Dear colleague,

In the model below, the tilt spread of c-axis-aligned ZnO nuclei on amorphous SiO₂ follows from the way the nucleation barrier rises with tilt. For disc nuclei of height a, with edge energy g_e and net areal driving energy B − K t²/2 at tilt t, the number of nuclei per solid angle is, for barriers high against kT, a Gaussian in the two tilt components. Each component has the variance

σ² = kT B² / (π a² g_e² K).

At fixed temperature, a stronger driving energy B widens the texture. Below I derive both statements, then the first correction to the variance, and then put in numbers.

1. Premises and conventions

(a) A nucleus is a circular disc of radius r and fixed height a. Its flat top is parallel to the substrate. The edge energy g_e is an energy per area of side wall and does not depend on tilt.

(b) The substrate is isotropic in its plane. The energies per area of the film-substrate interface and of the top face are smooth functions of the crystal orientation near c-axis alignment, with the sixfold rotational symmetry of wurtzite about the c axis. Their sum has a minimum at alignment, with positive curvature.

(c) I follow one polarity of the c axis. Before the energy is counted, all orientations are equally likely per solid angle. A cluster keeps its orientation while it grows.

(d) Temperature and supersaturation are constant in time. Nucleation is steady, with growth and decay by single ZnO formula units, so that the Becker–Döring rate with the Zeldovich factor applies. This requires a barrier high against kT and a critical size large enough to be treated as continuous. The attachment rate per length of edge, q, is the same for all tilts.

(e) All orientations compete for the same uncovered substrate area.

Let θ be the angle between the c axis and the substrate normal, and φ its azimuth. As the tilt coordinate I take

t = 2 sin(θ/2), with components X = t cos φ and Y = t sin φ.

Since 2 sin(θ/2) = θ − θ³/24 + …, t is the tilt angle in radians to leading order. The benefit of this choice is a simple solid angle. From t² = 2(1 − cos θ) we get t dt = sin θ dθ, hence

dΩ = sin θ dθ dφ = t dt dφ = dX dY.

A density per solid angle is therefore a density in the (X, Y) plane, with no further factor.

2. Why the driving energy falls as K t²/2

Let Γ be the sum of the interface and top-face energies per area. Because the substrate is isotropic, Γ depends on the direction of the substrate normal as seen from the crystal. That direction has the same t, and I write its two components in the crystal frame as the column p. To second order,

Γ = Γ₀ + b·p + ½ pᵀM p,

with a constant vector b and a symmetric 2×2 matrix M.

Wurtzite symmetry requires Γ to be unchanged when p is rotated by π/3. A rotation by π/3 leaves no nonzero vector in the plane unchanged, so b = 0. The matrix M must commute with the rotation matrix Q. For a rotation by an angle α, multiplication gives

QM − MQ = sin α · [[−2M₁₂, M₁₁ − M₂₂], [M₁₁ − M₂₂, 2M₁₂]].

At α = π/3 the sine is not zero, so M₁₂ = 0 and M₁₁ = M₂₂. Calling the common value K, we have

Γ = Γ₀ + K t²/2.

The rotation of the crystal about its own c axis drops out at this order and contributes a common factor to the count of orientations.

Now collect the energy per covered area. Let v be the volume of one formula unit and Δμ the free energy released when one formula unit joins the crystal. A disc holds n = a/v formula units per area. It replaces bare substrate of energy γ_s per area by the two faces with energy Γ. The net areal driving energy is

B(t) = nΔμ + γ_s − Γ = B − K t²/2, with B = nΔμ + γ_s − Γ₀.

I take γ_s, Γ and g_e to be independent of the supersaturation S (the ratio of the reactant activity product to its equilibrium value) at fixed temperature. With Δμ = kT ln S, a change of S at fixed temperature then changes B and leaves K and g_e as they are. This is what allows B to be varied alone in the final formula.

I take B > 0 and use the quadratic law up to the tilt t_m = √(2B/K), where B(t) vanishes, with t_m < 2 so that this tilt exists. I assume B(t) ≤ 0 for all t ≥ t_m, so that there the disc energy grows with r at every radius and there is no critical nucleus.

3. The barrier at a given tilt

The side wall has area 2πra and the disc covers πr². The energy of forming the disc is

G(r, t) = 2πr a g_e − πr² B(t).

Setting ∂G/∂r = 2πa g_e − 2πr B(t) to zero gives the critical radius

r*(t) = a g_e / B(t).

The second derivative, −2πB(t), is negative, so this is a maximum. Inserting r* gives the barrier

W(t) = 2πa² g_e²/B(t) − πa² g_e²/B(t) = πa² g_e² / B(t).

Write W₀ = πa² g_e²/B for the barrier at t = 0. Expanding 1/(B − K t²/2) to second order in t gives

W(t) = W₀ + πa² g_e² K t² / (2B²) + O(t⁴).

A tilted nucleus has less driving energy per area, so it must grow to a larger radius and pay for a longer edge before it becomes stable.

4. The prefactor of the rate

The barrier is not the whole tilt dependence, because the rate prefactor also contains B(t). Let i = nπr² be the number of formula units in the disc. In this variable

G = 2a g_e √(πi/n) − B(t) i/n,

∂²G/∂i² = −½ a g_e √(π/n) i^(−3/2).

At the critical size i* = nπ(a g_e/B(t))² this becomes

∂²G/∂i² = −B(t)³ / (2πn² a² g_e²).

The Zeldovich factor is Z = √(−(∂²G/∂i²)/(2πkT)), so

Z = B(t)^(3/2) / (2πn a g_e √(kT)).

The attachment rate at the critical size is β = 2πr*q = 2πq a g_e/B(t). In the product, a g_e cancels:

Zβ = (q/n) √(B(t)/(kT)).

The nucleation rate per substrate area and per solid angle is therefore

J(t) = C √(B(t)) exp(−W(t)/kT),

where C is the same for all tilts.

The number of nuclei per solid angle, N(t), is the time integral of J(t) times the uncovered area fraction. By premises (d) and (e), J(t) is constant in time and the uncovered fraction is common to all tilts. The ratio N(t)/N(0) therefore equals J(t)/J(0).

5. The Gaussian and its variance

Define the barrier in units of kT, λ = W₀/kT, and let σ² be the expression given at the start. Since W₀ = πa² g_e²/B, it can also be written

σ² = (B/K)(kT/W₀) = B/(Kλ).

With x = t²/(2σ²), we have K t²/(2B) = x/λ, and the ratio of densities becomes

N(t)/N(0) = √(1 − x/λ) · exp(−x/(1 − x/λ)), for 0 ≤ x < λ.

The exponent follows from λ/(1 − x/λ) − λ = x/(1 − x/λ). Now let the barrier become high against kT, λ → ∞, at fixed x. The square root tends to 1 and the exponent to −x, so

N(t)/N(0) → exp(−(X² + Y²)/(2σ²)).

This is a product of two equal Gaussians, one in X and one in Y. For each of them

⟨X²⟩ = ⟨Y²⟩ = σ² = kT B² / (π a² g_e² K).

That is the stated result. In the same limit, the number of nuclei per interval of t, rather than per solid angle, is proportional to t exp(−t²/(2σ²)). Its derivative vanishes at t = σ. A histogram of tilt angles thus peaks at σ, while the density per solid angle peaks at perfect alignment. Please check which of the two your data reduction delivers before you compare widths.

6. The variance at a finite barrier

The formula of section 5 before the limit also gives the variance for finite λ. Because dΩ = t dt dφ = σ² dx dφ, the variance per component is ⟨t²⟩/2 = σ²R, where R is the mean of x with the weight N(t)/N(0). Substitute y = x/(1 − x/λ). Then x = y/(1 + y/λ), 1 − x/λ = 1/(1 + y/λ), and dx = dy/(1 + y/λ)². Hence

R(λ) = ∫₀^∞ y (1 + y/λ)^(−7/2) e^(−y) dy / ∫₀^∞ (1 + y/λ)^(−5/2) e^(−y) dy.

To first order in 1/λ, the numerator is 1 − 7/λ, because ∫₀^∞ y² e^(−y) dy = 2. The denominator is 1 − 5/(2λ). Therefore

R = 1 − 9/(2λ) + O(1/λ²).

Of the coefficient 9/2, the part 4 comes from the curvature of the barrier beyond t², and the part 1/2 from the prefactor. As λ → ∞, R → 1, so the variance itself converges to σ², along with the shape of the peak.

7. Why stronger driving broadens the texture

In the Gaussian limit, σ is proportional to B at fixed T, a, g_e and K. The direction of the effect holds at finite λ too. At fixed t,

∂ ln[√(B(t)) exp(−W(t)/kT)] / ∂B = 1/(2B(t)) + πa² g_e² / (kT B(t)²).

The right side grows with t, because B(t) falls with t. An increase of B therefore multiplies the density at a larger tilt by a larger factor than the density at a smaller tilt. It also opens tilts that had no critical nucleus before. Weight moves outward, and ⟨t²⟩ rises.

The physical reason is the fixed size of the tilt penalty. The loss K t²/2 is a smaller fraction of a larger B, and the barrier on which this fraction acts is itself lower. The supersaturation enters through B = nkT ln S + γ_s − Γ₀. If S is multiplied by a factor f at fixed temperature, B rises by nkT ln f.

8. Numbers for ZnO nuclei on amorphous SiO₂

The temperature is 200 °C, or T = 473.15 K, so that kT = 40.8 meV. For the lattice I use a_L = 3.25 Å and c_L = 5.207 Å (compiled room-temperature values, arXiv:1206.3780), kept unchanged at T. The disc is taken to be one unit cell high, a = c_L. The hexagonal cell has base area (√3/2)a_L² and holds two formula units, so

n = 4/(√3 a_L²) = 21.9 nm⁻².

The three energies are assumed model parameters: edge energy g_e = 0.1 J/m², net driving energy B = 0.05 J/m², and tilt stiffness K = 0.5 J/m² (per radian squared). The widths below are therefore those of the model, not measured properties of ZnO on SiO₂.

Critical nucleus at zero tilt:
r* = a g_e/B = 1.04 nm, containing 74 formula units.

Barrier:
W₀ = πa² g_e²/B = 1.06 eV, so λ = W₀/kT = 26.1.

Largest tilt with a critical nucleus:
t_m = √(2B/K) = 0.447, which is θ = 25.8 degrees.

Tilt variance per component:
σ² = kT B²/(πa² g_e² K) = 0.00383 rad², so σ = 0.0619 rad = 3.55 degrees.

A cut through the centre of this Gaussian has the full width at half maximum 2√(2 ln 2) σ = 8.35 degrees.

The integral of section 6 gives R = 0.859. The standard deviation per component at this finite barrier is then σ√R = 3.29 degrees, below the Gaussian value.

Now multiply the supersaturation by 1.1 at the same temperature. The driving energy rises to B = 0.0636 J/m², and the barrier falls to 20.5 kT. The Gaussian formula gives σ = 4.51 degrees, and the finite-barrier integral gives 4.11 degrees. Both are larger than before. In this model, a sharper c-axis texture at fixed temperature calls for a lower supersaturation during nucleation, at the price of a higher barrier and hence a lower value of exp(−W₀/kT).

The tilt spread grows with the driving energy B in both curves, and the finite-barrier result falls further below the straight line of the Gaussian limit as B increases. Plotted is the standard deviation per tilt component, σ in the Gaussian limit and σ√R at finite barrier, with the temperature fixed at 200 °C, a = c_L, g_e = 0.1 J/m² and K = 0.5 J/m².

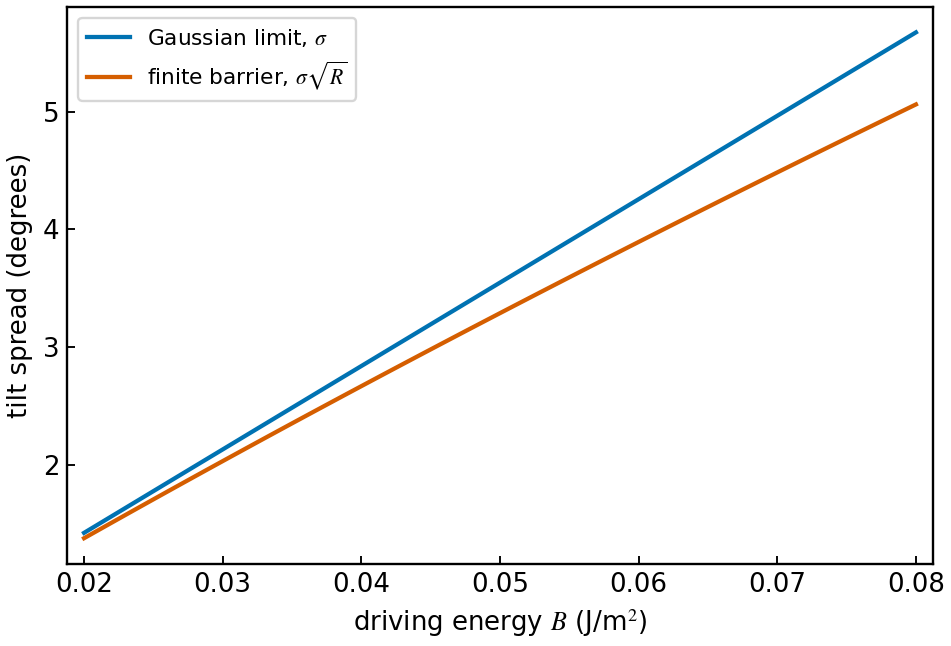

